# Equilibrium pressure from the effusion rate of a Knudsen cell

## Question

A cylindrical cell holds a condensed sample at its bottom and has a lid with a small orifice that opens into vacuum. The vapour leaves through the orifice at a steady rate, and this rate gives the Knudsen pressure $p_K$. Derive the relation between $p_K$ and the equilibrium vapour pressure $p_{eq}$ for a sample with vaporisation coefficient $\alpha$. Confirm it by a second route, and apply it to a model cell with liquid gallium and $\alpha=1$.

## Premises and conventions

1. The sample is flat and fills the cross-section of the cell, so that its area $A_s$ is also the area of the cross-section and of the lid, orifice included. The inner mouth of the orifice has area $A_o$.
2. Sample, walls and lid have one temperature $T$. The vapour is ideal and consists of one species of mass $m$.
3. Molecules cross the cell and the orifice without colliding with one another. The walls and the lid re-emit every molecule that strikes them, and the state is steady.
4. The streams that enter the cell body at its two ends, and the stream that enters the orifice, are uniform over their area and have the cosine distribution of directions.
5. The transmission factor $W_c$ is the probability that a molecule entering the cell body at one end leaves it at the other end. The complementary probability $1-W_c$ is that of leaving by the end of entry. A straight cylinder is its own mirror image when its ends are exchanged, so $W_c$ is the same upwards and downwards.
6. The transmission factor $W_o$ is the probability that a molecule entering the orifice from the cell passes into the vacuum. Otherwise it returns to the cell. Nothing enters from the vacuum.
7. The sample emits the flux $\alpha J_{eq}$, where $J_{eq}$ is the flux that strikes a surface in the saturated vapour and $0<\alpha\le 1$. This emission, and the probability that an arriving molecule condenses, do not depend on the arriving flux.

A flux is a number of molecules per unit area and time. The four unknown fluxes are:

| Plane | Upward | Downward |
|---|---|---|
| just above the sample | $U_1$ | $D_1$ |
| just below the lid | $U_2$ | $D_2$ |

## Solution

### (a) Flux and pressure

In an ideal gas of number density $n$ at rest, the velocity component $v$ normal to a surface has a Maxwell distribution. The flux that strikes one side of the surface is

$$
J=n\sqrt{\frac{m}{2\pi k_BT}}\int_0^\infty v\,e^{-mv^2/(2k_BT)}\,dv .
$$

The integral equals $k_BT/m$, so $J=n\sqrt{k_BT/(2\pi m)}$. With $p=nk_BT$ this becomes

$$
J=\frac{p}{\sqrt{2\pi mk_BT}} . \tag{1}
$$

For the saturated vapour, $J=J_{eq}$ and $p=p_{eq}$.

Let $\dot N$ be the number of molecules that leave the cell per unit time. The Knudsen pressure is defined with the transmission factor of the orifice included:

$$
\dot N=W_oA_o\,\frac{p_K}{\sqrt{2\pi mk_BT}} . \tag{2}
$$

If the cell loses the mass $\Delta m$ in the time $\Delta t$, then $\dot N=\Delta m/(m\,\Delta t)$, and (2) gives

$$
p_K=\frac{\Delta m}{\Delta t\,W_oA_o}\sqrt{\frac{2\pi k_BT}{m}} . \tag{3}
$$

### (b) Balance at the sample

Let $\alpha_c$ be the probability that an arriving molecule condenses. In the saturated vapour the flux $J_{eq}$ arrives, $\alpha_cJ_{eq}$ condenses and $\alpha J_{eq}$ is emitted. Equilibrium requires these two rates to be equal, hence $\alpha_c=\alpha$. By premise 7 this equality carries over to the effusing cell.

The upward flux consists of emitted molecules and of arriving molecules that did not condense:

$$
U_1=\alpha J_{eq}+(1-\alpha)D_1 . \tag{4}
$$

Define the net upward flux at the sample as $j=U_1-D_1$. Substituting $D_1=U_1-j$ into (4) gives

$$
\alpha U_1=\alpha J_{eq}-(1-\alpha)j .
$$

Division by $\alpha$ and rearrangement give

$$
J_{eq}=U_1+\left(\frac1\alpha-1\right)j . \tag{5}
$$

### (c) Balance of the cell body

The flux $U_1$ enters the body from below and $D_2$ enters from above. Each is divided into a transmitted part and a returned part, and both ends have the area $A_s$. Therefore

$$
U_2=W_cU_1+(1-W_c)D_2, \tag{6}
$$

$$
D_1=W_cD_2+(1-W_c)U_1 . \tag{7}
$$

Subtracting (7) from $U_1$ gives

$$
j=U_1-D_1=W_c(U_1-D_2). \tag{8}
$$

Subtracting $D_2$ from (6) gives

$$
U_2-D_2=W_c(U_1-D_2)=j . \tag{9}
$$

The net flux is thus the same at both planes, as the steady state requires. Equation (8) also yields

$$
U_1=D_2+\frac{j}{W_c}. \tag{10}
$$

### (d) Balance at the lid and orifice

Of the molecules arriving at the lid plane, $A_oU_2$ per unit time enter the orifice, and the remaining $(A_s-A_o)U_2$ strike the solid lid and are re-emitted. The orifice returns $(1-W_o)A_oU_2$. The downward stream is therefore

$$
A_sD_2=(A_s-A_o)U_2+(1-W_o)A_oU_2=(A_s-W_oA_o)U_2 .
$$

With the abbreviation

$$
g=\frac{W_oA_o}{A_s}
$$

this is

$$
D_2=(1-g)U_2 . \tag{11}
$$

The net flux at the lid plane follows as

$$
j=U_2-D_2=gU_2 . \tag{12}
$$

The rate of loss is $\dot N=A_sj=W_oA_oU_2$. Comparison with (2) identifies the Knudsen pressure:

$$
U_2=\frac{p_K}{\sqrt{2\pi mk_BT}} . \tag{13}
$$

The Knudsen pressure is therefore the pressure equivalent, through (1), to the upward flux at the lid.

### (e) Elimination

From (9), $D_2=U_2-j$. Inserting this into (10) gives

$$
U_1=U_2+\left(\frac1{W_c}-1\right)j . \tag{14}
$$

Inserting (14) into (5) gives

$$
J_{eq}=U_2+\left(\frac1\alpha+\frac1{W_c}-2\right)j . \tag{15}
$$

One unit of the subtracted 2 comes from the sample balance (5), the other from the difference between the two fluxes at the lid. Finally, $j=gU_2$ from (12) gives

$$
J_{eq}=U_2\left[1+g\left(\frac1\alpha+\frac1{W_c}-2\right)\right].
$$

Multiplication by $\sqrt{2\pi mk_BT}$, with (1) on the left and (13) on the right, yields the Whitman–Motzfeldt relation:

$$
\boxed{\,p_{eq}=p_K\left[1+\frac{W_oA_o}{A_s}\left(\frac1\alpha+\frac1{W_c}-2\right)\right]\,} \tag{16}
$$

### (f) Confirmation by following single molecules

The same premises allow a count of molecular histories that does not use the four fluxes.

**From the sample plane to the vacuum.** Let $q$ be the probability that a molecule moving up from the sample plane escapes before it returns to that plane. It first reaches the lid plane with probability $W_c$. There it escapes with probability $g$. With probability $1-g$ it is sent down, and it then comes back to the lid plane with probability $1-W_c$. Each further visit to the lid plane thus contributes a factor $(1-g)(1-W_c)$, and the sum over all visits is

$$
q=W_cg\sum_{n=0}^{\infty}\big[(1-g)(1-W_c)\big]^n=\frac{W_cg}{W_c+g-W_cg} .
$$

The reciprocal is

$$
\frac1q=\frac1g+\frac1{W_c}-1 . \tag{17}
$$

**Returns to the sample.** A molecule that does not escape returns to the sample with probability $1-q$, and is reflected there with probability $1-\alpha$. The total probability $P$ that an emitted molecule escapes is therefore

$$
P=q\sum_{n=0}^{\infty}\big[(1-q)(1-\alpha)\big]^n=\frac{q}{q+\alpha-\alpha q} .
$$

The sample emits $A_s\alpha J_{eq}$ molecules per unit time, so that

$$
\dot N=A_s\alpha J_{eq}P=\frac{A_sJ_{eq}}{\dfrac1\alpha+\dfrac1q-1}
=\frac{A_sJ_{eq}}{\dfrac1g+\dfrac1\alpha+\dfrac1{W_c}-2} . \tag{18}
$$

By (2), $\dot N=A_sg\,p_K/\sqrt{2\pi mk_BT}$. Equating this to (18) and solving for $p_{eq}$ reproduces (16).

### (g) Consequences

**Sign of the correction.** Since $0<\alpha\le1$ and $0<W_c\le1$, both $1/\alpha-1$ and $1/W_c-1$ are non-negative. Their sum is the bracket in (16), so $p_{eq}\ge p_K$.

**Small orifice.** For fixed non-zero $\alpha$ and $W_c$, the correction vanishes as $W_oA_o/A_s\to0$, and $p_K$ tends to $p_{eq}$.

The smaller $\alpha$ is, the smaller the orifice must be before the curve of $p_K/p_{eq}$ comes close to 1. The ratio follows from (16) and is plotted against $g=W_oA_o/A_s$ for three values of $\alpha$, with the transmission factor of the body held at an assumed $W_c=$ 0.51. At $g=$ 0.01, $p_K/p_{eq}$ is 0.99 for $\alpha=1$ but only 0.50 for $\alpha=$ 0.01.

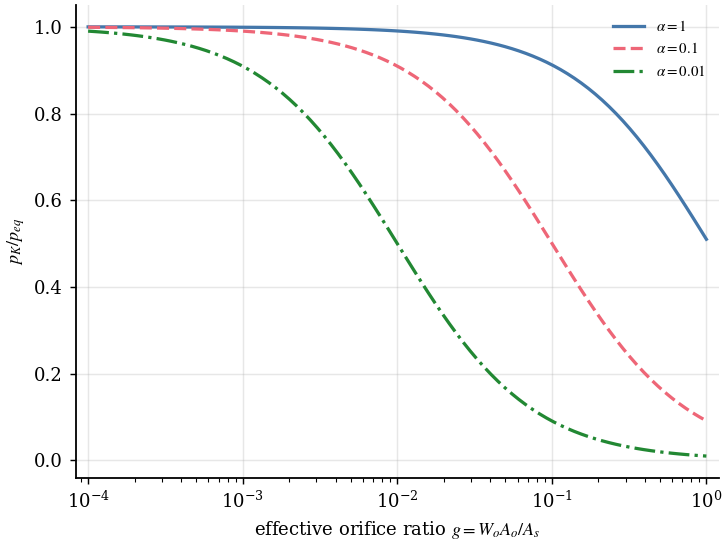

**Several orifices.** Equation (16) can be written as

$$
p_K=p_{eq}-\frac{1}{A_s}\left(\frac1\alpha+\frac1{W_c}-2\right)W_oA_op_K .
$$

At fixed $T$, $\alpha$, $W_c$ and $A_s$, the values of $p_K$ plotted against $W_oA_op_K$ lie on a straight line. Its intercept is $p_{eq}$. Its slope determines the sum $1/\alpha+1/W_c$, so a value of $\alpha$ follows from the slope once $W_c$ is known.

**Unit vaporisation coefficient.** For $\alpha=1$, (16) reduces to

$$
p_{eq}=p_K\left[1+\frac{W_oA_o}{A_s}\left(\frac1{W_c}-1\right)\right]. \tag{19}
$$

The remaining correction is due to the cell body. Equation (5) then gives $U_1=J_{eq}$: the sample sends up the full equilibrium flux, while the flux reaching the lid is smaller whenever $W_c<1$.

### (h) Numerical illustration: model cell with liquid gallium

The vapour is treated as gallium atoms of mass 69.723 amu, and the exercise sets $\alpha=1$. The data of the exercise are:

| Quantity | Value |
|---|---|
| temperature $T$ | 1200 K |
| mass loss $\Delta m$ | 4.0 mg |
| duration $\Delta t$ | 7200 s |
| inner diameter of the cell | 10 mm |
| length of the cell body | 10 mm |
| diameter of the orifice | 3 mm |

The transmission factors are assumed parameters of the model: $W_c=$ 0.51 for the body and $W_o=$ 0.80 for the orifice.

**Areas.** The circular cross-sections give $A_s=$ 78.5 mm² and $A_o=$ 7.07 mm². Hence $g=W_oA_o/A_s=$ 0.0720.

**Knudsen pressure.** Equation (3) gives $p_K=$ 0.0932 Pa.

**Correction.** The bracket for the body is $1/W_c-1=$ 0.961. Multiplied by $g$, it gives a correction term of 0.0692, so the factor in (19) is 1.069.

**Equilibrium pressure.** The result is

$p_{eq}=$ **0.0996 Pa**.

The uncorrected $p_K$ lies below this value by 6.47 % of $p_{eq}$.

**Check of the mass balance.** By (17), an atom emitted by the liquid escapes with probability $q=$ 0.0673. Since $\alpha=1$, every atom that returns condenses. The lost mass is therefore $mA_sJ_{eq}q\,\Delta t=$ 4 mg, in agreement with the given mass loss.

**Check of collision-free flow.** For hard spheres with an assumed collision diameter $d=$ 0.4 nm, the mean free path in a gas at $p_{eq}$ is

$$
\lambda=\frac{k_BT}{\sqrt2\,\pi d^2p_{eq}} .
$$

This gives $\lambda=$ 234 mm, more than ten times the length of the cell body. The pressure found here belongs to the stated readings and the assumed transmission factors of the model cell.